\section{Hubbard occupation matrix, potential and force for PAW and atomic projectors}

\subsection{Premises and conventions}

The electrons occupy spin-collinear Kohn--Sham states with spin $\sigma$, state label $v$ and occupation numbers $0\le f_{v\sigma}\le 1$, which are held fixed when states or atoms are varied. The smooth states $\tilde\psi_{v\sigma}$ are expanded in a basis that does not depend on the atomic positions $\boldsymbol\tau_I$, such as plane waves in a fixed cell. In the projector augmented-wave (PAW) method the all-electron state is $\psi=T\tilde\psi$, with
\begin{equation}
T=1+\sum_{I}\sum_{i}\bigl(|\phi^I_i\rangle-|\tilde\phi^I_i\rangle\bigr)\langle p^I_i| ,
\qquad \langle p^I_i|\tilde\phi^I_j\rangle=\delta_{ij}.
\end{equation}
The index $i=(\kappa,l,m)$ collects a radial channel and the angular momentum. The partial waves are $\phi_i=R_{\kappa l}(r)Y_{lm}(\hat{\mathbf r})$, with real radial functions and real spherical harmonics. Partial waves and projectors $p_i$ move rigidly with their atom. The functions $\phi_i$ and $\tilde\phi_i$ coincide outside a sphere of radius $r_c$, and the spheres of different atoms do not overlap.

We take the partial waves to be complete inside each sphere for the functions on which $T$ acts. Inside sphere $I$, therefore,
\begin{equation}
\tilde\psi=\sum_i\tilde\phi^I_i\,\langle p^I_i|\tilde\psi\rangle ,
\qquad
\psi=\sum_i\phi^I_i\,\langle p^I_i|\tilde\psi\rangle ,
\label{eq:hub-onecentre}
\end{equation}
while $\psi=\tilde\psi$ between the spheres. Splitting a scalar product into these regions gives $\langle\psi|\psi'\rangle=\langle\tilde\psi|S|\tilde\psi'\rangle$, where
\begin{equation}
S=1+\sum_{I,ij}|p^I_i\rangle q^I_{ij}\langle p^I_j| ,
\qquad
q^I_{ij}=\langle\phi^I_i|\phi^I_j\rangle_{r_c}-\langle\tilde\phi^I_i|\tilde\phi^I_j\rangle_{r_c},
\label{eq:hub-S}
\end{equation}
and the subscript restricts the integral to the sphere. The operator $S$ is taken to be positive definite, and the states of each spin are orthonormal with respect to it. The one-centre density matrix is defined with the index order
\begin{equation}
\rho^{I\sigma}_{ij}=\sum_v f_{v\sigma}\langle p^I_i|\tilde\psi_{v\sigma}\rangle\langle\tilde\psi_{v\sigma}|p^I_j\rangle .
\label{eq:hub-rho}
\end{equation}

The total energy is $E=E_0+E_U$. The PAW energy $E_0$ depends on the states through the smooth kinetic energy, the smooth density and $\rho^{I\sigma}$, and it also depends on the positions directly. Its Hamiltonian is
\begin{equation}
H_0^\sigma=H^\sigma_{\rm loc}+\sum_{I,ij}|p^I_i\rangle D^{0,I\sigma}_{ij}\langle p^I_j| ,
\qquad
D^{0,I\sigma}_{ij}=\frac{\partial E_0}{\partial\rho^{I\sigma}_{ji}},
\label{eq:hub-H0}
\end{equation}
where $H^\sigma_{\rm loc}$ contains the kinetic operator and the smooth local potential. Each Hubbard atom carries one shell of angular momentum $l$, with a Hermitian occupation matrix $n^{I\sigma}$ of dimension $2l+1$. The Hubbard energy, double counting included, is defined as
\begin{equation}
E_U=\sum_{I\sigma}\frac{U_I}{2}\,\mathrm{Tr}\bigl[n^{I\sigma}-n^{I\sigma}n^{I\sigma}\bigr].
\label{eq:hub-EU}
\end{equation}
The parameters $U_I$ are constants, independent of the states and of the positions. The trace is invariant under unitary mixing of the orbitals of a shell, and each eigenvalue $\zeta$ of $n^{I\sigma}$ contributes $U_I\zeta(1-\zeta)/2$.

\subsection{Potential and force for a general projector}

The occupation matrices treated below have the form
\begin{equation}
n^{I\sigma}_{mm'}=\sum_v f_{v\sigma}\langle\tilde\psi_{v\sigma}|P^I_{m'm}|\tilde\psi_{v\sigma}\rangle ,
\qquad \bigl(P^I_{mm'}\bigr)^\dagger=P^I_{m'm},
\label{eq:hub-n}
\end{equation}
with operators $P^I_{mm'}$ that depend on the positions and not on the states. By the cyclic property of the trace, $\delta\,\mathrm{Tr}\,n^2=2\,\mathrm{Tr}(n\,\delta n)$, so that
\begin{equation}
\delta E_U=\sum_{I\sigma}\sum_{mm'}V^{I\sigma}_{mm'}\,\delta n^{I\sigma}_{m'm},
\qquad
V^{I\sigma}_{mm'}=U_I\Bigl(\tfrac12\delta_{mm'}-n^{I\sigma}_{mm'}\Bigr).
\label{eq:hub-V}
\end{equation}
The matrix $V^{I\sigma}$ is Hermitian. Its eigenvalue is $+U_I/2$ for an empty orbital and $-U_I/2$ for a full one.

The Hamiltonian is defined by the variation of the energy at fixed positions, $\delta E=\sum_{v\sigma}f_{v\sigma}\langle\delta\tilde\psi_{v\sigma}|H^\sigma|\tilde\psi_{v\sigma}\rangle+\text{c.c.}$ Inserting the variation of Eq.~\eqref{eq:hub-n} into Eq.~\eqref{eq:hub-V} gives
\begin{equation}
H^\sigma=H_0^\sigma+\hat V_U^\sigma ,
\qquad
\hat V_U^\sigma=\sum_I\sum_{mm'}V^{I\sigma}_{mm'}P^I_{mm'} .
\label{eq:hub-VU}
\end{equation}

Let $\tau$ be the component of the position of atom $K$ along a unit vector $\mathbf e$, and let $\partial$ denote the derivative with respect to $\tau$ at fixed smooth states. Suppose that the states are self-consistent solutions of $H^\sigma\tilde\psi_{v\sigma}=\varepsilon_{v\sigma}S\tilde\psi_{v\sigma}$ and are differentiable in $\tau$, with derivatives $\tilde\psi'_{v\sigma}$. These derivatives lie in the span of the fixed basis, so the eigenvalue equation can be used in the chain rule:
\begin{equation}
\frac{dE}{d\tau}=\partial E+\sum_{v\sigma}f_{v\sigma}\varepsilon_{v\sigma}
\Bigl[\langle\tilde\psi'_{v\sigma}|S|\tilde\psi_{v\sigma}\rangle+\text{c.c.}\Bigr].
\end{equation}
Differentiating the normalisation $\langle\tilde\psi|S|\tilde\psi\rangle=1$ shows that the bracket equals $-\langle\tilde\psi_{v\sigma}|\partial S|\tilde\psi_{v\sigma}\rangle$. The force $F=-dE/d\tau$ is thus
\begin{equation}
F=-\partial E_0+\sum_{v\sigma}f_{v\sigma}\varepsilon_{v\sigma}\langle\tilde\psi_{v\sigma}|\partial S|\tilde\psi_{v\sigma}\rangle+F^U ,
\label{eq:hub-F}
\end{equation}
with the explicit Hubbard term
\begin{equation}
F^U=-\partial E_U=-\sum_{I\sigma}\sum_{mm'}V^{I\sigma}_{mm'}\sum_v f_{v\sigma}
\langle\tilde\psi_{v\sigma}|\partial P^I_{mm'}|\tilde\psi_{v\sigma}\rangle .
\label{eq:hub-FU}
\end{equation}
The states and eigenvalues in Eq.~\eqref{eq:hub-F} are those of the full Hamiltonian, including $\hat V_U^\sigma$. A choice of $P^I_{mm'}$ now fixes the occupation matrix, the potential and the force.

\subsection{Projection inside the PAW sphere}

The first choice resolves the all-electron state into angular momenta about atom $I$, $\psi_{lm}(r)=\int Y_{lm}\psi\,d\Omega$, and integrates over the radius of the sphere:
\begin{equation}
n^{I\sigma}_{mm'}=\sum_v f_{v\sigma}\int_0^{r_c}\psi_{v\sigma,lm}(r)\,\psi^*_{v\sigma,lm'}(r)\,r^2dr .
\end{equation}
Equation~\eqref{eq:hub-onecentre} and the orthonormality of the $Y_{lm}$ give $\psi_{lm}(r)=\sum_\kappa R_{\kappa l}(r)\langle p^I_{\kappa lm}|\tilde\psi\rangle$. With Eq.~\eqref{eq:hub-rho} it follows that
\begin{equation}
n^{I\sigma}_{mm'}=\sum_{\kappa\kappa'}w^I_{\kappa\kappa'}\,\rho^{I\sigma}_{\kappa lm,\kappa'lm'},
\qquad
w^I_{\kappa\kappa'}=\int_0^{r_c}R_{\kappa l}R_{\kappa'l}\,r^2dr .
\label{eq:hub-nPAW}
\end{equation}
The weight $w$ is the radial factor of the partial-wave overlap, $\langle\phi_{\kappa lm}|\phi_{\kappa'lm'}\rangle_{r_c}=w_{\kappa\kappa'}\delta_{mm'}$. The angular factor $\delta_{mm'}$ is absent from Eq.~\eqref{eq:hub-nPAW}, which therefore retains the off-diagonal elements of $n$.

Since $w$ is real and symmetric, comparison with Eq.~\eqref{eq:hub-n} identifies
\begin{equation}
P^I_{mm'}=\sum_{\kappa\kappa'}|p^I_{\kappa lm}\rangle w^I_{\kappa\kappa'}\langle p^I_{\kappa'lm'}| .
\label{eq:hub-PPAW}
\end{equation}
The potential \eqref{eq:hub-VU} then has the same separable form as the non-local part of Eq.~\eqref{eq:hub-H0}. It is included by replacing $D^0$ with $D=D^0+\Delta D$, where
\begin{equation}
\Delta D^{I\sigma}_{\kappa lm,\kappa'lm'}=U_I\Bigl(\tfrac12\delta_{mm'}-n^{I\sigma}_{mm'}\Bigr)w^I_{\kappa\kappa'}
\label{eq:hub-dD}
\end{equation}
within the Hubbard shell and $\Delta D=0$ for the other elements.

The weights $w$ do not change when an atom moves, so $\partial$ acts in Eq.~\eqref{eq:hub-PPAW} on the projectors, with $\partial p^I_i=-\delta_{IK}\,\mathbf e\cdot\nabla p^K_i$. For a Hermitian matrix $M$, the two terms of the product rule are complex conjugates:
\begin{equation}
\langle\tilde\psi|\,\partial\Bigl(\sum_{ij}|p_i\rangle M_{ij}\langle p_j|\Bigr)|\tilde\psi\rangle
=2\,\mathrm{Re}\sum_{ij}\langle\tilde\psi|\partial p_i\rangle M_{ij}\langle p_j|\tilde\psi\rangle ,
\end{equation}
where $M$ is held constant. This identity applies to Eq.~\eqref{eq:hub-FU} with $M=\Delta D$ and to $\partial S$ with $M=q$. With $M=D^0$ it applies to the last term of $\partial E_0=(\partial E_0)_\rho+\sum_{\sigma,ij}D^{0,K\sigma}_{ij}\partial\rho^{K\sigma}_{ji}$, where $(\partial E_0)_\rho$ is the derivative at fixed one-centre density matrices. Adding the three contributions gives
\begin{equation}
F=-(\partial E_0)_\rho-2\,\mathrm{Re}\sum_{v\sigma}f_{v\sigma}\sum_{ij}
\langle\tilde\psi_{v\sigma}|\partial p^K_i\rangle
\bigl(D^{K\sigma}_{ij}-\varepsilon_{v\sigma}q^K_{ij}\bigr)
\langle p^K_j|\tilde\psi_{v\sigma}\rangle .
\label{eq:hub-FPAW}
\end{equation}
This is the force expression for $U=0$ with $D$ in place of $D^0$. No new force term has to be added, because $F^U$ is the part of Eq.~\eqref{eq:hub-FPAW} proportional to $\Delta D$. That part vanishes for an atom without a Hubbard shell.

\subsection{Projection on atomic orbitals}

The second choice starts from linearly independent smooth orbitals $\chi_a$, each attached rigidly to an atom $I(a)$ and normalised with the overlap operator of that atom in isolation. The set contains the Hubbard shells and may contain further orbitals. The all-electron counterpart of $\chi_a$ is $T\chi_a$. By Eq.~\eqref{eq:hub-S}, the all-electron amplitudes and overlaps are
\begin{equation}
B_{a,v\sigma}=\langle\chi_a|S|\tilde\psi_{v\sigma}\rangle ,
\qquad
O_{ab}=\langle\chi_a|S|\chi_b\rangle .
\end{equation}
The matrix $O$ is Hermitian and positive definite, because $S$ is positive definite and the orbitals are independent. We project on the functions
\begin{equation}
\xi_a=\sum_b\chi_bX_{ba},
\qquad
X=\begin{cases}1&\text{bare orbitals,}\\ O^{-1/2}&\text{L\"owdin orbitals,}\end{cases}
\end{equation}
where the positive square root is meant. In the second case $\langle\xi_a|S|\xi_b\rangle=(XOX)_{ab}=\delta_{ab}$. Since $X$ is Hermitian, the amplitudes on the $\xi_a$ are
\begin{equation}
C_{a,v\sigma}=\langle\xi_a|S|\tilde\psi_{v\sigma}\rangle=\sum_bX_{ab}B_{b,v\sigma}.
\end{equation}
Writing $a=Im$ for the orbitals of a Hubbard shell, we define
\begin{equation}
n^{I\sigma}_{mm'}=\sum_vf_{v\sigma}\langle\xi_{Im}|S|\tilde\psi_{v\sigma}\rangle\langle\tilde\psi_{v\sigma}|S|\xi_{Im'}\rangle
=\sum_vf_{v\sigma}C_{Im,v\sigma}C^*_{Im',v\sigma}.
\label{eq:hub-nat}
\end{equation}
This is Eq.~\eqref{eq:hub-n} with $P^I_{mm'}=S|\xi_{Im}\rangle\langle\xi_{Im'}|S$, and the potential is
\begin{equation}
\hat V_U^\sigma=\sum_I\sum_{mm'}S|\xi_{Im}\rangle V^{I\sigma}_{mm'}\langle\xi_{Im'}|S .
\end{equation}
It is separable in the functions $S\xi_{Im}$, whose motion produces a force term of its own. Differentiating Eq.~\eqref{eq:hub-nat} and using the Hermiticity of $V^{I\sigma}$ gives
\begin{equation}
F^U=-2\,\mathrm{Re}\sum_{I,v\sigma}f_{v\sigma}\sum_{mm'}C^*_{Im,v\sigma}V^{I\sigma}_{mm'}
\sum_b\Bigl[X_{Im',b}\,\partial B_{b,v\sigma}+(\partial X)_{Im',b}\,B_{b,v\sigma}\Bigr].
\label{eq:hub-Fat}
\end{equation}

The first term in the bracket requires $\partial B_{b,v\sigma}=\langle\partial(S\chi_b)|\tilde\psi_{v\sigma}\rangle$. The orbital moves if it belongs to atom $K$, and $S$ changes through the projectors of atom $K$:
\begin{equation}
|\partial(S\chi_b)\rangle=S|\partial\chi_b\rangle
+\sum_{ij}q^K_{ij}\Bigl[|\partial p^K_i\rangle\langle p^K_j|\chi_b\rangle+|p^K_i\rangle\langle\partial p^K_j|\chi_b\rangle\Bigr],
\label{eq:hub-dSchi}
\end{equation}
with $\partial\chi_b=-\delta_{I(b)K}\,\mathbf e\cdot\nabla\chi_b$. For plane waves $e^{i\mathbf G\cdot\mathbf r}$, the coefficients of a function centred on atom $K$ carry the factor $e^{-i\mathbf G\cdot\boldsymbol\tau_K}$, so $\partial$ multiplies them by $-i\,\mathbf G\cdot\mathbf e$. The sum in Eq.~\eqref{eq:hub-dSchi} is present also for $I(b)\ne K$. An atom without a Hubbard shell therefore enters $F^U$ when its projectors overlap a Hubbard orbital. For bare orbitals $\partial X=0$, and Eqs.~\eqref{eq:hub-Fat} and \eqref{eq:hub-dSchi} complete the force.

\subsection{Derivative of the L\"owdin transformation}

For L\"owdin orbitals $X$ changes with the overlap matrix, whose derivative follows from Eq.~\eqref{eq:hub-dSchi}:
\begin{equation}
\partial O_{ab}=\langle\partial\chi_a|S|\chi_b\rangle+\langle\chi_a|\partial(S\chi_b)\rangle .
\label{eq:hub-dO}
\end{equation}
The matrices $O$ and $\partial O$ need not commute, so the order of factors has to be kept. Differentiating $OO^{-1}=1$ gives $\partial(O^{-1})=-O^{-1}(\partial O)O^{-1}$, and differentiating $XX=O^{-1}$ then gives the Sylvester equation
\begin{equation}
(\partial X)X+X(\partial X)=-O^{-1}(\partial O)O^{-1}.
\label{eq:hub-sylv}
\end{equation}
Let $W$ be a unitary matrix that diagonalises $O$ at the given geometry, $(W^\dagger OW)_{\mu\nu}=z_\mu\delta_{\mu\nu}$ with $z_\mu>0$, and write $\overline M=W^\dagger MW$ for any matrix $M$. Both $\overline X$ and $\overline{O^{-1}}$ are diagonal, so Eq.~\eqref{eq:hub-sylv} separates into one equation for each element:
\begin{equation}
\bigl(z_\mu^{-1/2}+z_\nu^{-1/2}\bigr)\,\overline{\partial X}_{\mu\nu}=-\frac{\overline{\partial O}_{\mu\nu}}{z_\mu z_\nu}.
\end{equation}
The coefficient on the left is positive. The derivative of the map $X\mapsto X^2$ is therefore invertible, and the inverse function theorem guarantees that $X$ is differentiable wherever $O$ is. The unique solution is
\begin{equation}
\overline{\partial X}_{\mu\nu}=-\frac{\overline{\partial O}_{\mu\nu}}{z_\mu\sqrt{z_\nu}+z_\nu\sqrt{z_\mu}},
\qquad
\partial X=W\,\overline{\partial X}\,W^\dagger .
\label{eq:hub-dX}
\end{equation}
No derivative of $W$ and no difference of eigenvalues appears, so the result holds for degenerate $z_\mu$ as well. For $z_\mu=z_\nu=z$ the factor multiplying $\overline{\partial O}_{\mu\nu}$ is $-\tfrac12z^{-3/2}$, the derivative of the scalar function $z^{-1/2}$. At $O=1$ this gives $\partial X=-\tfrac12\partial O$, so the second term of Eq.~\eqref{eq:hub-Fat} can contribute even at a geometry where the orbitals are orthonormal.

In a crystal, let all periodic images of atom $K$ move together. Then $O$ and $\partial O$ are invariant under lattice translations and are block diagonal in the wave vector $\mathbf k$ in a basis of Bloch sums of the $\chi_a$. Equation~\eqref{eq:hub-dX} applies to each block separately.

\subsection{Illustration: a model Ni--O bond of NiO}

Rock-salt NiO has the cubic lattice constant $4.171$~\AA\ (compiled value, Liu 2019), so the Ni--O distance is $L=2.086$~\AA, half of it. We model one such bond, with Ni at the distance $L$ above O on the $z$ axis, and compute $F^U$ on Ni along $+z$. All other parameters are assumed, and the results are those of the model.

The model uses normalised Gaussians, centred on Ni and on O respectively,
\begin{equation}
g_d^\alpha=\frac{2\alpha}{\sqrt3}\Bigl(\frac{2\alpha}{\pi}\Bigr)^{3/4}(3z^2-r^2)\,e^{-\alpha r^2},
\qquad
g_p^\gamma=2\sqrt\gamma\,\Bigl(\frac{2\gamma}{\pi}\Bigr)^{3/4}z\,e^{-\gamma r^2}.
\end{equation}
Both are derivatives of spherical Gaussians with respect to their centres. Applying the same derivatives to the overlap $[\pi/(\alpha+\gamma)]^{3/2}e^{-x}$ of the spherical Gaussians, where $x=\alpha\gamma L^2/(\alpha+\gamma)$, gives
\begin{align}
s_{\alpha\gamma}&=\langle g_d^\alpha|g_p^\gamma\rangle=\frac{2}{\sqrt3}\,t_{\alpha\gamma}^{7/2}\sqrt\gamma\,L\,(x-1)\,e^{-x},\\
\partial s_{\alpha\gamma}&=\frac{2}{\sqrt3}\,t_{\alpha\gamma}^{7/2}\sqrt\gamma\,(5x-2x^2-1)\,e^{-x},
\end{align}
with $t_{\alpha\gamma}=2\sqrt{\alpha\gamma}/(\alpha+\gamma)$. Two $d$ functions on the same centre have the overlap $t_{\alpha\beta}^{7/2}$.

Equations~\eqref{eq:hub-S} and \eqref{eq:hub-nPAW} are taken to define the model, with a single projector $p$ on Ni and none on O. We set
\begin{equation}
\chi_1=\sqrt{1-q}\;g_d^\alpha ,\qquad
\chi_2=g_p^\gamma ,\qquad
p=\frac{g_d^\beta}{\sqrt{1-q}\;t_{\alpha\beta}^{7/2}},
\end{equation}
so that $\langle p|\chi_1\rangle=1$ and $O_{11}=1$. The orbital $\chi_1$ also serves as the smooth partial wave. Its all-electron counterpart has unit norm and equals $\chi_1$ outside the sphere, whence $w=1-(1-q)\,\Gamma(\tfrac72,2\alpha r_c^2)/\Gamma(\tfrac72)$, with the upper incomplete gamma function in the numerator. The assumed parameters are $\alpha=2$~\AA$^{-2}$, $\beta=4$~\AA$^{-2}$, $\gamma=1$~\AA$^{-2}$, $q=0.3$, $r_c=1.1$~\AA\ and $U=6$~eV. They give $w=0.855$.

With $h=\langle\chi_1|\chi_2\rangle=\sqrt{1-q}\,s_{\alpha\gamma}$ and $y=\langle p|\chi_2\rangle=s_{\beta\gamma}/(\sqrt{1-q}\,t_{\alpha\beta}^{7/2})$, the remaining overlaps are
\begin{equation}
O_{12}=h+qy=0.209,\qquad O_{22}=1+qy^2=1.0046.
\end{equation}
Their derivatives are $\partial O_{12}=\partial h+q\,\partial y=-0.200$~\AA$^{-1}$ and $\partial O_{22}=2qy\,\partial y=-0.0139$~\AA$^{-1}$, while $\partial O_{11}=0$. The eigenvalues of $O$ are $0.794$ and $1.211$. Equation~\eqref{eq:hub-dX} yields $\partial X_{11}=-0.0330$~\AA$^{-1}$ and $\partial X_{12}=0.107$~\AA$^{-1}$.

One state of one spin is occupied, with $f=1$. It is prescribed as the bonding combination $\tilde\psi=N(\lambda\chi_1+\chi_2)$, with an assumed $\lambda=0.4$ and $N^{-2}=\lambda^2+2\lambda O_{12}+O_{22}$, and it stays fixed in space when Ni moves. By axial symmetry the occupation matrix has a single non-zero element $n$, that of the $3z^2-r^2$ orbital. The amplitudes are
\begin{equation}
A=\langle p|\tilde\psi\rangle=N(\lambda+y),\qquad
B_1=N(\lambda+O_{12}),\qquad
B_2=N(\lambda O_{12}+O_{22}).
\end{equation}
The overlap of two $d$ functions is even in their separation, so its derivative vanishes when the centres coincide. Equation~\eqref{eq:hub-dSchi} then reduces to $\partial(S\chi_1)=\partial\chi_1+q\,\partial p$ and $\partial(S\chi_2)=q(y\,\partial p+p\,\partial y)$, and
\begin{equation}
\partial A=N\,\partial y,\qquad
\partial B_1=N\,\partial h+q\,\partial A,\qquad
\partial B_2=q\,(y\,\partial A+A\,\partial y).
\end{equation}

With $V=U(\tfrac12-n)$, the sphere projection has $n=wA^2$, $\Delta D=Vw=1.66$~eV and $F^U=-2\,\Delta D\,A\,\partial A$. The orbital projections have $n=C_1^2$ and $F^U=-2VC_1(X\,\partial B+\partial X\,B)_1$. The table lists the results. Its last column is the central difference of $-E_U$ for Ni displacements of $\pm0.001$~\AA\ at fixed $\tilde\psi$, with all overlaps and $O^{-1/2}$ recomputed at the displaced positions.

\begin{center}
\begin{tabular}{lccccc}
\hline
Projection & $n$ & $E_U$ (eV) & $V$ (eV) & $F^U$ (eV/\AA) & Difference quotient (eV/\AA)\\
\hline
PAW sphere & $0.176$ & $0.435$ & $1.94$ & $0.2445$ & $0.2445$\\
Bare orbital & $0.278$ & $0.602$ & $1.33$ & $0.2430$ & $0.2430$\\
L\"owdin orbital & $0.190$ & $0.461$ & $1.86$ & $0.1446$ & $0.1446$\\
\hline
\end{tabular}
\end{center}

The same state and the same $U$ give three different occupations. In each case $n<\tfrac12$ and $n$ decreases as Ni moves away from O, so $F^U$ points away from O. For the bare orbital, the term $q\,\partial p$ in $\partial(S\chi_1)$ supplies $28$\,\% of $F^U$. For the L\"owdin orbital, the term in $\partial B$ contributes $0.280$~eV/\AA\ and the term in $\partial X$ contributes $-0.135$~eV/\AA. The two have opposite signs, and omitting the derivative of $O^{-1/2}$ would make the explicit Hubbard force of this model too large by a factor of $1.94$.

Each projection reverses the sign of $F^U$ at a different mixing coefficient, the one at which its own occupation passes $n=\tfrac12$, as the plot against $\lambda$ shows for $L=2.086$~\AA, $U=6$~eV and the other parameters unchanged. The bare-orbital force vanishes at $\lambda=0.77$ and the sphere force at $\lambda=1.17$, so between these values the two point in opposite directions for the same state. Omitting $\partial X$ leaves the zero of the L\"owdin force in place but overestimates its magnitude on both sides.

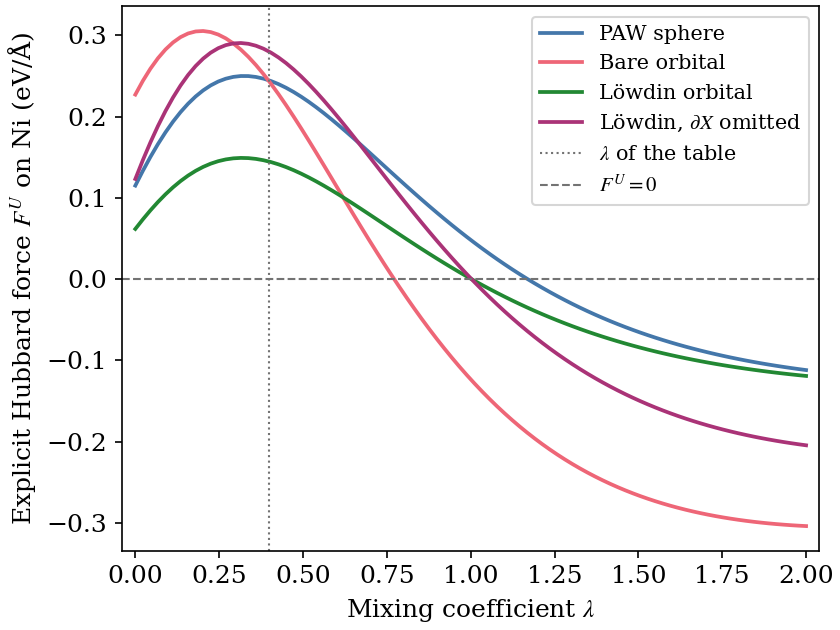

